Photon-assisted shot noise: a self-study guide

Two derivations follow, one that counts charge in energy space and one that solves a tunnelling Hamiltonian in time. At each line marked PREDICT, stop and write down your answer before reading on.

1. The problem and its conventions

A conductor joins a left and a right reservoir, both at temperature T. It has one spinless channel of transmission D, the same at every energy. The electron levels of the left reservoir are raised by the energy

eV(t) = eV + eV₁ cos ωt,  e > 0.

The current I is e times the number of electrons passing from left to right per unit time. With Q the charge passed in a time 𝒯, the zero-frequency noise is defined as

S = lim 2 var(Q)/𝒯 for 𝒯 → ∞.

With this factor 2, equilibrium noise reads 4kTG, where G is the conductance. Three abbreviations are used:

α = eV₁/ħω, εₙ = eV + nħω, f(E) = 1/(exp(E/kT) + 1).

Jₙ is the Bessel function of integer order n, and sums over n run over all integers. The claim is

S = (2e²/h) { 2kT D² + D(1−D) Σₙ Jₙ²(α) εₙ coth(εₙ/2kT) }.  (1)

A term with εₙ = 0 takes its limiting value, 2kT Jₙ².

2. Route A: counting charge in energy space

Step A1. What the oscillating potential does to a left state.

A left state of energy E′, which includes the static shift eV, acquires the extra phase factor exp(−iα sin ωt).

PREDICT: which energies does this state contain?

The factor is periodic, and its Fourier series is

exp(−iα sin ωt) = Σₙ Jₙ(α) exp(−inωt).

The state therefore has amplitude Jₙ at energy E′ + nħω. Let a′_L(E′) remove an electron from the driven state labelled E′, whose occupation is f(E′ − eV). The operator for electrons arriving from the left with energy E is then

a_L(E) = Σₙ Jₙ a′_L(E − nħω).

Take 𝒯 to be a whole number of drive periods. Energies then lie on a grid of spacing h/𝒯, and ħω is a whole number of grid steps.

Step A2. The charge operator.

Electrons leaving to the right are described by b_R = t a_L + r′ a_R, with |t|² = D and, by unitarity, |r′|² = 1 − D. The charge passed is e times the number leaving to the right minus the number arriving from the right:

Q/e = Σ_E ( b_R†b_R − a_R†a_R )
  = Σ_E [ D a_L†a_L − D a_R†a_R + t*r′ a_L†a_R + t r′* a_R†a_L ].

PREDICT: insert the driven operators. Which of the four terms changes its form?

The first does not. Since the phase factor has modulus 1, Σₙ JₙJₙ₊ₖ is 1 for k = 0 and 0 otherwise, so Σ_E a_L†a_L = Σ a′_L†a′_L. The second contains no left operator. The third becomes

t*r′ Σ_E Σₙ Jₙ a′_L†(E − nħω) a_R(E),

and the fourth is its Hermitian conjugate.

Step A3. The mean.

Only the first two terms have an average, so

⟨Q⟩ = eD (𝒯/h) ∫dE [f(E − eV) − f(E)] = (e²/h) D V 𝒯.

The dc current is ohmic, whatever the value of V₁.

Step A4. The variance.

For a Hermitian operator Σ Oⱼₖ aⱼ†aₖ and independent modes with occupations fⱼ, Wick's theorem gives

var = Σ |Oⱼₖ|² fⱼ(1 − fₖ).

PREDICT: do terms with different n interfere?

They do not. Each n pairs a given right mode E with a different left mode E − nħω, so each matrix element contains one Jₙ. The squares are D² for the diagonal elements and D(1−D)Jₙ² for the others. As the occupation of the left mode is f(E − nħω − eV) = f(E − εₙ),

var(Q) = e²(𝒯/h) { 2D² ∫dE f(1−f) + D(1−D) Σₙ Jₙ² X(εₙ) },

X(ε) = ∫dE { f(E−ε)[1−f(E)] + f(E)[1−f(E−ε)] }.

Step A5. The energy integrals.

From f(1−f) = −kT df/dE the first integral is kT. For X, the second product in the integrand is exp(−ε/kT) times the first. Their difference is f(E−ε) − f(E), so their sum is

[f(E−ε) − f(E)] (1 + exp(−ε/kT))/(1 − exp(−ε/kT)) = [f(E−ε) − f(E)] coth(ε/2kT).

The bracket integrates to ε, hence X(ε) = ε coth(ε/2kT). Multiplying var(Q) by 2/𝒯 gives (1).

3. Route B: a tunnelling Hamiltonian solved in time

This route starts without a scattering matrix. Transmission has to emerge from the Hamiltonian.

Step B1. The model.

Let c_L and c_R be the electron operators at the two ends of a tunnel bond with real amplitude w ≥ 0:

H = H_L + H_R + eV(t)N_L + w(c_L†c_R + c_R†c_L).

H_L and H_R describe free electrons. Each end has the same local density of states ρ at every energy, understood as the limit of a wide band with symmetric cut-off. Both reservoirs start with occupation f(E), and the whole voltage, static part included, sits in the phase

φ(t) = eVt/ħ + α sin ωt.

Step B2. Solving the equation of motion.

Write c⁰ for the field at w = 0. Integrating Heisenberg's equation for the left levels gives

c_L(t) = c_L⁰(t) − (iwρ/ħ) ∫dt′ ∫dE exp[−iE(t−t′)/ħ − iφ(t) + iφ(t′)] c_R(t′),

with t′ running up to t.

PREDICT: what does the integral over all E do to the memory of the drive?

It produces hδ(t−t′), at which the two phases cancel. The time integral ends at the peak of the delta function and collects half of it. With η = πρw,

c_L = c_L⁰ − iη c_R,  c_R = c_R⁰ − iη c_L.

The solution at each instant is

c_L = (c_L⁰ − iη c_R⁰)/(1+η²),  c_R = (c_R⁰ − iη c_L⁰)/(1+η²).

Step B3. The current operator.

From I = e dN_R/dt,

I = (iew/ħ)(c_L†c_R − c_R†c_L).

Insert the solution and normalise the free fields by c⁰ = √(ρh) ψ, so that ψ(t) and ψ†(t′) anticommute to δ(t−t′). The prefactor wρh/ħ equals 2η, and

I = e [ D(ψ_L†ψ_L − ψ_R†ψ_R) + iq(ψ_L†ψ_R − ψ_R†ψ_L) ],

D = 4η²/(1+η²)²,  q = 2η(1−η²)/(1+η²)².

PREDICT: how is q² related to D?

Since 1 − D = (1−η²)²/(1+η²)², it follows that q² = D(1−D). As η runs from 0 to 1, D runs from 0 to 1, so the model covers every transmission.

Step B4. The free correlators.

With τ = t − t′, an undriven reservoir has

N(τ) = ⟨ψ†(t)ψ(t′)⟩ = ∫(dE/h) f(E) exp(iEτ/ħ) = (πkT/ih) / sinh(πkTτ/ħ),

where τ stands for τ − i0, which makes the integral converge. Because 1 − f(−E) = f(E), the correlator ⟨ψ(t)ψ†(t′)⟩ is the same function N(τ). On the left, the drive multiplies the first correlator by exp(iΔ) and the second by exp(−iΔ), with Δ = φ(t) − φ(t′).

The mean current follows from small τ. There N(τ) → 1/(2πiτ), so

⟨I(t)⟩ = eD lim N(τ)[exp(iΔ) − 1] = (e²/h) D V(t).

Its time average is (e²/h)DV, again ohmic.

Step B5. The current correlator.

PREDICT: in which products does Δ survive?

In left-left products the factors exp(iΔ) and exp(−iΔ) cancel. In left-right products one of them remains. Wick's theorem gives

⟨δI(t)δI(t′)⟩ = 2e² N²(τ) [ D² + D(1−D) cos Δ ].

Since var(Q) is the double time integral of this correlator, S is twice its integral over τ, averaged over t.

Step B6. Averaging over the drive.

The phase difference is

Δ = eVτ/ħ + 2α sin(ωτ/2) cos[ω(t − τ/2)].

Averaging over a drive period gives

avg cos Δ = cos(eVτ/ħ) J₀(2α sin(ωτ/2)).

Neumann's addition theorem turns the Bessel function into Σₙ Jₙ²(α) cos(nωτ). Terms n and −n have equal weight, so

avg cos Δ = Σₙ Jₙ²(α) cos(εₙτ/ħ).

Step B7. The time integral.

What remains is

C(ε) = ∫dτ N²(τ) exp(iετ/ħ) = −(kT/2h) K(a),  a = ε/πkT,

K(a) = ∫du exp(iau)/sinh²u,

where u runs just below the real axis.

PREDICT: sinh²u repeats when u grows by iπ. How does that settle the integral?

Raising the path by iπ multiplies K by exp(−πa) and sweeps over the pole at u = 0, whose residue is ia. Therefore

K(1 − exp(−πa)) = 2πi · ia = −2πa,

C(ε) = (ε/h)/(1 − exp(−ε/kT)).

The cosine needs the mean of C(ε) and C(−ε), which is ε coth(ε/2kT)/2h. For ε → 0 this is kT/h. Collecting the pieces,

S = 4e² { D² kT/h + D(1−D) Σₙ Jₙ² εₙ coth(εₙ/2kT)/2h },

which is (1) again.

4. Reading the result

PREDICT: what does S look like as a function of V when T → 0?

Then ε coth(ε/2kT) → |ε|, and

S = (2e²/h) D(1−D) Σₙ Jₙ²(α) |eV + nħω|.

Each term changes slope where its modulus vanishes. At eV = nħω the slope dS/dV jumps by (4e³/h) D(1−D) Jₙ²(α). For 0 < D < 1 there is a kink at every integer n for which Jₙ(α) ≠ 0, while the dc current has none.

Two checks at any T: for V₁ = 0 only n = 0 survives, and V = 0 then gives S = 4kT(e²/h)D, the equilibrium noise. For D = 1 the second term of (1) vanishes and the drive has no effect on S.

5. A diffusive metal line at 20 GHz

Consider a model metal line with many channels, each spin direction counted separately. Its scattering matrix is taken as independent of energy, and its channels share the same drive. In the basis of transmission eigenchannels the noise is a sum of terms (1). With

G = (e²/h) Σ D,  F = Σ D(1−D) / Σ D,

where these sums run over channels, the result is

S = 2G { 2kT(1−F) + F Σₙ Jₙ²(α) εₙ coth(εₙ/2kT) }.  (2)

For the line, assume Dorokhov's distribution of transmissions: the number of channels per interval of D is g/[2D√(1−D)], with g = Σ D.

PREDICT: what is F?

The numerator is (g/2)∫√(1−D) dD from 0 to 1, which equals g/3. The denominator is g. Hence F = 1/3.

Express the noise as a temperature, T_N = S/(4kG), so that G drops out. Take T = 0.05 K, V₁ = 0.15 mV and V = 0.1 mV. The sums below are cut at |n| = 20.

Photon energy ħω: 0.0827 meV
Voltage spacing of the kinks at T → 0, ħω/e: 0.0827 mV
Drive strength α: 1.81
Ratio kT/ħω: 0.0521
T_N at V with the drive off: 0.227 K
T_N at V with the drive on: 0.258 K

The drive raises the noise at this bias although it leaves the dc current unchanged.

PREDICT: set V = 0 with the drive on. The dc current vanishes. Does T_N return to T?

It does not. Equation (2) gives T_N = 0.215 K, above the reservoir temperature of 0.05 K. The terms with n ≠ 0 still contribute: electrons that have absorbed or emitted quanta of the drive are partitioned between the two sides without any net flow.

How does the noise added by the drive depend on the dc voltage? The figure shows T_N from equation (2) against V with the drive on and off, for F = 1/3, T = 0.05 K, a drive frequency of 20 GHz and, with the drive on, V₁ = 0.15 mV. The drive adds most noise at V = 0 and hardly any at the largest voltages shown; in between, the driven curve steepens most clearly around V = ħω/e, where temperature rounds the kink of the T → 0 limit.

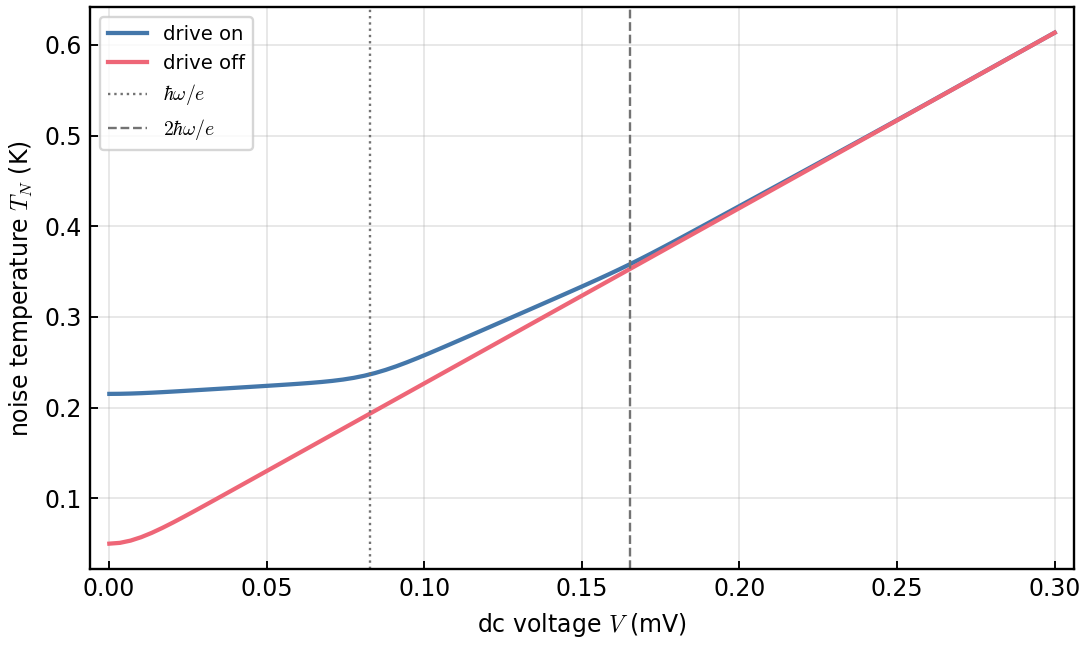

6. What each route assumes

Shared premises:
- The electrons do not interact, and one spinless channel is treated at a time.
- Both reservoirs have the same temperature and start in uncorrelated equilibrium states, so that Wick's theorem applies.
- The drive raises all left levels together and has a single frequency.
- The noise is taken at zero frequency and averaged over the drive.

Route A alone:
- A unitary scattering matrix exists, with amplitudes t and r′ that do not depend on energy. The interior of the conductor is otherwise unspecified.
- The counting time is a whole number of drive periods and tends to infinity.

Route B alone:
- The conductor is a single tunnel bond between two leads with equal, energy-independent local densities of states.
- The band is wide with a symmetric cut-off, which fixes the factor one half in step B2.
- The amplitude w need not be small, since the equations of motion were solved to all orders in w.

Equation (2) adds to these the energy-independent multichannel scattering matrix and the common drive. The value F = 1/3 adds Dorokhov's distribution.